# Dead time and spread delay in proportional diameter control

## The loop and the assumption

Let $x(t)$ be the deviation of the diameter of a Czochralski crystal from its set value, and let $u(t)$ be the reduction of heater power below the value that holds the set diameter. We take the pull rate as constant and the response as linear, with coefficients that do not change in time. The diameter integrates the heater action with a gain $b>0$ after a dead time $\tau$, and a proportional controller of gain $K$ acts on the instantaneous diameter without saturating:

$$
\frac{dx}{dt}=b\,u(t-\tau),\qquad u(t)=-Kx(t). \tag{1}
$$

With $k=Kb$, this loop is stable, in the sense that every disturbance decays, if and only if

$$
0<k\tau<\frac{\pi}{2}, \tag{2}
$$

and at the upper limit the diameter oscillates with period $4\tau$. Both statements are derived below as a special case.

The assumption examined here is that the dead time is pure: the whole effect of a change in power reaches the growth interface at a single instant. We drop it and keep the other premises. Let a fraction $g(\xi)\,d\xi$ of the effect arrive with a delay between $\xi$ and $\xi+d\xi$, so that

$$
\frac{dx}{dt}=b\int_0^\infty g(\xi)\,u(t-\xi)\,d\xi,\qquad g\ge 0,\qquad \int_0^\infty g(\xi)\,d\xi=1. \tag{3}
$$

The kernel $g$ is taken to decay at least exponentially. Writing $\langle\cdots\rangle$ for an average with weight $g$, we define its mean, variance and third central moment by

$$
\tau=\langle\xi\rangle,\qquad \sigma^2=\langle(\xi-\tau)^2\rangle,\qquad \kappa_3=\langle(\xi-\tau)^3\rangle .
$$

Equation (1) is the case $g=\delta(\xi-\tau)$. From here on, the effective delay $\tau$ means the mean delay.

Both $\tau$ and $\sigma$ can be read from the response to a step $u_0$ applied at $t=0$ with the loop open. Integrating (3) gives

$$
x(t)=bu_0\int_0^t g(\xi)\,(t-\xi)\,d\xi .
$$

At long times this approaches the line $bu_0(t-\tau)$, which cuts the time axis at $\tau$. The response of (1) is zero until $\tau$ and follows that line afterwards. The area between the two responses, taken up to a time $t_1$ beyond the decay of the kernel, is $\tfrac12bu_0[\langle(t_1-\xi)^2\rangle-(t_1-\tau)^2]=\tfrac12bu_0\sigma^2$. The variance therefore measures how much the corner of the step response is rounded.

## Where the assumption enters

Substituting $u=-Kx$ and $x\propto e^{st}$ in (3) gives the characteristic equation

$$
s+kG(s)=0,\qquad G(s)=\langle e^{-s\xi}\rangle . \tag{4}
$$

The loop is stable when all roots have negative real parts. For $k=0$ there is a root at $s=0$. For $k<0$ the left side of (4) is negative at $s=0$ and positive at large real $s$, so there is a positive root. Stability thus requires $k>0$.

In the closed right half-plane $|G|\le1$, so any root there obeys $|s|\le k$. For small positive $k$ the single root near the origin is $s\approx-k$, and the loop is stable. As $k$ increases, the roots move continuously. They cannot enter the right half-plane from infinity, because of the bound, or through the origin, because $G(0)=1$. Stability is therefore lost when a pair crosses the imaginary axis at $s=\pm i\omega$ with $\omega>0$.

Write $G(i\omega)=A(\omega)e^{-i\varphi(\omega)}$, with amplitude $A$ and phase lag $\varphi$, where $\varphi(0)=0$. At a crossing, (4) splits into

$$
\varphi(\omega)=\frac{\pi}{2}+2\pi n,\qquad k=\frac{\omega}{A(\omega)}, \tag{5}
$$

with $n$ an integer. To find the direction of the crossing, differentiate $k=-s/G(s)$ along a root:

$$
\operatorname{Re}\frac{d\ln k}{ds}\bigg|_{s=i\omega}
=\operatorname{Re}\left[\frac1s-\frac{G'(s)}{G(s)}\right]_{s=i\omega}
=\frac{d\varphi}{d\omega}. \tag{6}
$$

The real parts of a complex number and of its reciprocal have the same sign, so a root moves to the right with increasing $k$ wherever the phase lag increases with frequency. If $\varphi$ increases at all frequencies and passes $\pi/2$, and $A$ does not increase at any frequency, all crossings are to the right and the one with $n=0$ has the lowest gain. Calling its frequency $\omega_c$ and its gain $k_c$, we then have stability for $0<k<k_c$ and instability above $k_c$. The period at the limit is $P=2\pi/\omega_c$.

A pure dead time has $G=e^{-s\tau}$, and it enters (5) in two places. Its phase lag is $\varphi=\omega\tau$, which fixes $\omega_c=\pi/(2\tau)$ and $P=4\tau$. Its amplitude is $A=1$, which turns the second condition into $k_c=\omega_c$. Together these prove (2). The expansion below shows that a small spread in the delay lowers the amplitude at second order in the width and leaves the phase unchanged at that order.

## The first correction

Factor the mean delay out of $G$ and expand the remainder. The linear term vanishes because $\langle\xi-\tau\rangle=0$:

$$
G(s)=e^{-s\tau}\left[1+\frac{\sigma^2s^2}{2}-\frac{\kappa_3s^3}{6}+\cdots\right].
$$

Taking the logarithm gives the cumulant series

$$
\ln G(s)=-\tau s+\frac{\sigma^2s^2}{2}-\frac{\kappa_3s^3}{6}+\cdots . \tag{7}
$$

Introduce the relative width $\varepsilon=\sigma/\tau$, the skewness $\gamma=\kappa_3/\sigma^3$ and the scaled frequency $z=\omega\tau$. We let the kernel narrow about its mean at fixed shape, so that $\gamma$ is constant and the term in $s^m$, for $m\ge2$, is of order $\varepsilon^m$. At $s=i\omega$ the even terms of (7) are real and the odd terms imaginary:

$$
\ln A=-\frac{\varepsilon^2z^2}{2}+O(\varepsilon^4),\qquad
\varphi=z-\frac{\gamma\varepsilon^3z^3}{6}+O(\varepsilon^5). \tag{8}
$$

Since $\omega=kA\le k$ at any crossing, gains of order $1/\tau$ involve values of $z$ no larger than order one, where (8) applies. For small $\varepsilon$ the first crossing is therefore still the one with $n=0$.

Set $\varphi=\pi/2$ and insert the unperturbed value $z=\pi/2$ in the cubic term. This gives

$$
\omega_c\tau=\frac{\pi}{2}\left[1+\frac{\pi^2}{24}\gamma\varepsilon^3+O(\varepsilon^5)\right].
$$

The amplitude at this frequency obeys $1/A=1+\pi^2\varepsilon^2/8+O(\varepsilon^4)$. The limiting gain $k_c=\omega_c/A$ and the period are then

$$
\boxed{\;K_cb\tau=\frac{\pi}{2}\left[1+\frac{\pi^2}{8}\frac{\sigma^2}{\tau^2}+\frac{\pi^2}{24}\frac{\kappa_3}{\tau^3}+O(\varepsilon^4)\right]\;} \tag{9}
$$

$$
P=4\tau\left[1-\frac{\pi^2}{24}\frac{\kappa_3}{\tau^3}+O(\varepsilon^5)\right]. \tag{10}
$$

The first correction is a relative increase of the limiting gain by $\pi^2\sigma^2/(8\tau^2)$, whatever the shape of the kernel. It comes from the amplitude: contributions with different delays arrive out of step and partly cancel, so a larger controller gain is needed to sustain the oscillation. At this order the phase shifts of early and late arrivals balance, and the period stays at $4\tau$. At third order, a positively skewed kernel shortens the period.

## The sign of the correction at any width

The increase of the limiting gain can be proved without an expansion. The real and imaginary parts of (4) at $s=i\omega$ are

$$
\langle\cos\omega\xi\rangle=0,\qquad k\,\langle\sin\omega\xi\rangle=\omega . \tag{11}
$$

We combine them with the inequality

$$
y+\cos y\ge\frac{\pi}{2}\sin y\qquad(y\ge0). \tag{12}
$$

For $0\le y<\pi/2$, the difference between its two sides has the derivative $1-\sin y-(\pi/2)\cos y$. This is negative because $\sin y+\cos y\ge1$, so the difference falls until it reaches zero at $y=\pi/2$. For $y>\pi/2$, the increasing function $y+\cos y$ exceeds $\pi/2$, while the right side cannot. Hence (12) holds, with equality at $y=\pi/2$ and nowhere else.

Put $y=\omega\xi$ in (12), average over the kernel and use (11). The result is $\omega\tau\ge\pi\omega/(2k)$, so every crossing satisfies

$$
k\tau\ge\frac{\pi}{2}. \tag{13}
$$

Equality requires the whole weight of the kernel to lie at one delay. Among all non-negative kernels of the same mean, the pure dead time therefore has the lowest limiting gain, and (2) remains a sufficient condition for stability at any width.

## Size of the correction in a silicon puller

Consider a puller growing silicon of diameter 300 mm with an effective heater delay of 10 min. The mean does not determine the width, so we model the path from heater to interface as three stages in series, none of which acts back on the one before it.

The first stage is the heater, whose heat output relaxes towards the supplied power with an assumed time constant $T_h$ of 3.0 min. Its transfer function is $1/(1+sT_h)$.

The second stage is the crucible wall, a plane slab of assumed thickness $L$ = 20 mm and assumed thermal diffusivity $D$ = 1 mm²/s. The heat flux is prescribed on the outer face, and the inner face is held at fixed temperature. At depth $\ell$ below the outer face, the transformed heat equation then has a temperature perturbation proportional to $\sinh[(L-\ell)\sqrt{s/D}]$, and a flux proportional to the hyperbolic cosine of the same argument. The ratio of outgoing to incoming flux is $1/\cosh\sqrt{st_w}$, where $t_w=L^2/D$ = 6.67 min.

The third stage is transport through the melt, modelled as a pure dead time $\theta$. The three stages give

$$
G(s)=\frac{e^{-s\theta}}{(1+sT_h)\cosh\sqrt{st_w}} . \tag{14}
$$

The product formula for the hyperbolic cosine,

$$
\cosh\sqrt{st_w}=\prod_{j=1}^\infty(1+sT_j),\qquad T_j=\frac{4t_w}{(2j-1)^2\pi^2},
$$

shows that the wall is itself a chain of first-order lags. A lag of time constant $T$ has the non-negative kernel $e^{-\xi/T}/T$, the increasing phase lag $\arctan\omega T$ and the decreasing amplitude $(1+\omega^2T^2)^{-1/2}$. A dead time $\theta>0$ adds the phase lag $\omega\theta$, so the total phase lag passes $\pi/2$. The model thus meets the premises of (3) and the conditions stated after (6), and its stable range is a single interval $0<K<K_c$.

Expand the logarithm of (14), using $\ln\cosh y=y^2/2-y^4/12+y^6/45-\cdots$, and compare with (7):

$$
\tau=\theta+T_h+\frac{t_w}{2},\qquad
\sigma^2=T_h^2+\frac{t_w^2}{6},\qquad
\kappa_3=2T_h^3+\frac{2t_w^3}{15}. \tag{15}
$$

The given mean delay fixes $\theta$ = 3.67 min. The width is $\sigma$ = 4.05 min, so that $\varepsilon$ = 0.405, and the skewness is $\gamma$ = 1.41. By (9), the first correction raises the limiting gain of this model by 20.2 %.

To measure what the series omits, we also solve (5) with the full function (14). With $q=\sqrt{\omega t_w/2}$, the wall contributes the factor $\cosh[(1+i)q]=\cosh q\cos q+i\sinh q\sin q$. For $q<\pi/2$ the two conditions become

$$
\omega_c\theta+\arctan(\omega_cT_h)+\arctan(\tanh q\tan q)=\frac{\pi}{2}, \tag{16}
$$

$$
k_c=\omega_c\sqrt{(1+\omega_c^2T_h^2)(\sinh^2q+\cos^2q)}, \tag{17}
$$

with $q$ evaluated at $\omega_c$. The root of (16) is $\omega_c\tau$ = 1.63, where $q$ = 0.737 lies in the required range. The table converts $k_c$ into a controller gain with an assumed $b$ = 0.001 mm/(s kW). The relative corrections do not depend on this value.

| Treatment | $K_cb\tau$ | $K_c$ (kW/mm) | Rise in $K_c$ (%) | Period (min) |
|---|---|---|---|---|
| Pure dead time | 1.57 | 2.62 | 0 | 40.00 |
| Series through $\varepsilon^2$ | 1.89 | 3.15 | 20.2 | 40.00 |
| Series through $\varepsilon^3$ | 1.95 | 3.25 | 24.1 | 38.46 |
| Equations (16) and (17) | 1.99 | 3.31 | 26.5 | 38.53 |

The variance term supplies 76 % of the full rise in gain. The period is shorter than $4\tau$ by 3.7 %, so in this model the assumption of a pure dead time affects the limiting gain more than five times as strongly as the period.

The limiting gain rises from the pure dead-time value $\pi/2$ as the kernel widens, quadratically at first and then faster than either truncation of the series (9). The figure shows $K_cb\tau$ against $\varepsilon$, with $T_h$ and $t_w$ scaled together and $\theta$ adjusted to keep the mean delay fixed, so that the skewness stays at $\gamma$ = 1.41. At the puller's width, $\varepsilon$ = 0.405, the series through $\varepsilon^3$ is still within 2 % of the full result.

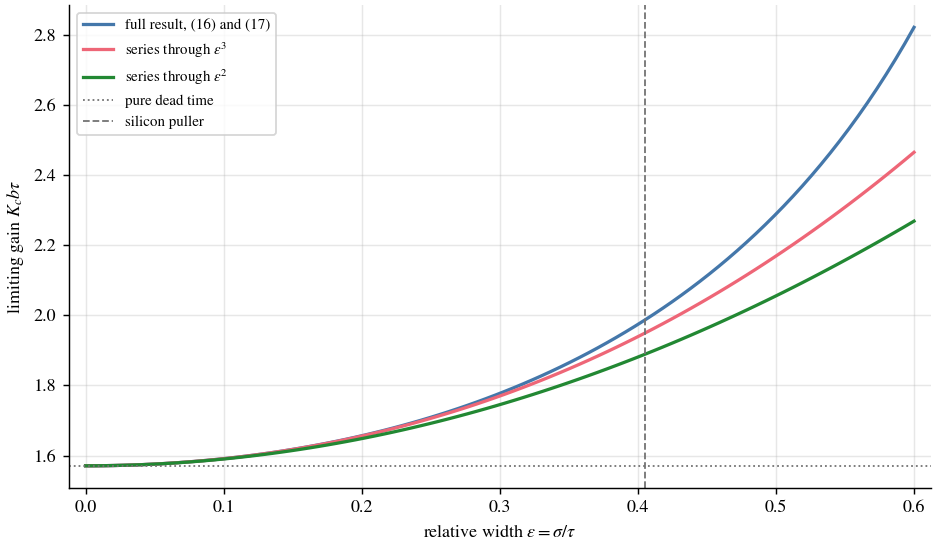

The direction of the shift depends on identifying the quoted delay with the mean. Suppose instead that the 10 min were the time $\theta$ before any response begins, with the same heater and wall. Equation (15) would then give a mean delay of 16.3 min, and (16) and (17) a limiting gain of 0.67 times $\pi/(2b\theta)$. A controller set just below $\pi/(2b\theta)$ would be unstable. For the linear integrating loop (3) with a non-negative kernel, the guarantee (13) holds when $\tau$ is the mean delay, given by the intercept of the asymptote of the step response.